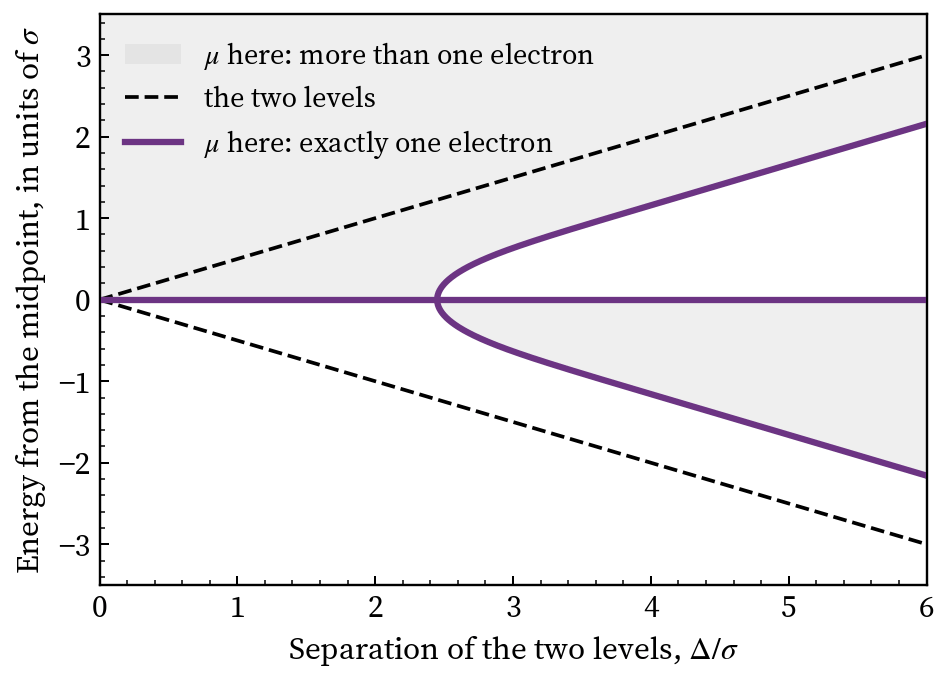

It is widely assumed that the electron number rises with the chemical potential $\mu$, so that a given number of electrons fixes a single Fermi level. This holds for Fermi-Dirac and plain Gaussian occupations, but not in general for Methfessel-Paxton smearing. The figure shows a minimal model: two levels separated by $\Delta$, each counting as one electron when full, with one electron to be placed. The first-order occupation of a level at energy $E$ is

$$f_1(x)=\tfrac12\,\mathrm{erfc}(x)-\frac{x\,e^{-x^2}}{2\sqrt{\pi}},\qquad x=\frac{E-\mu}{\sigma},$$

where $\sigma$ is the smearing width, not a temperature.

Along a vertical line at $\Delta/\sigma=5$, each purple crossing is a valid Fermi level. White regions hold fewer than one electron. Where the line passes upwards from grey to white, raising $\mu$ removes charge.

The cause is the response of a single level,

$$\sigma\,\frac{\partial f_1}{\partial\mu}=\frac{1}{\sqrt{\pi}}\left(\tfrac32-x^2\right)e^{-x^2},$$

which is negative for $|x|>\sqrt{3/2}$. At the midpoint both levels lie at $|x|=\Delta/2\sigma$, so their responses change sign together at $\Delta/\sigma=2\sqrt{3/2}=\sqrt6$. This is where the purple curve forks. Reducing $\sigma$ at fixed $\Delta$ moves the system to the right in the figure, so a smaller width creates the ambiguity instead of curing it.

The outer branches soon run parallel to the dashed levels. On the upper branch the lower level is by then practically full, which requires the upper one to be practically empty. The vertical distance from this branch to the upper dashed line, read at the right-hand edge, therefore gives the finite $x$ at which $f_1$ passes through zero.

The shading also determines what a root search returns. Bisection keeps too few electrons at the lower end of its interval and too many at the upper end. It can therefore close in only on a boundary with white below and grey above. Beyond the fork, both outer branches qualify and the midpoint does not; the midpoint is found only if a trial value happens to fall on it. Which outer branch is returned depends on the starting interval.

The occupations are much less ambiguous than the Fermi level. At $\Delta/\sigma=5$ the midpoint solution gives the upper level an occupation of $f_1(2.5)\approx-0.001$, while the outer solutions give almost exactly 0 and 1. Sums weighted by occupation thus barely distinguish the solutions, whereas a reported Fermi level can shift by the full distance between the outer branches. In a metal sampled on a dense mesh, levels close to $\mu$ contribute positively and can restore a single solution; gaps and coarse meshes are where the multiplicity is to be expected.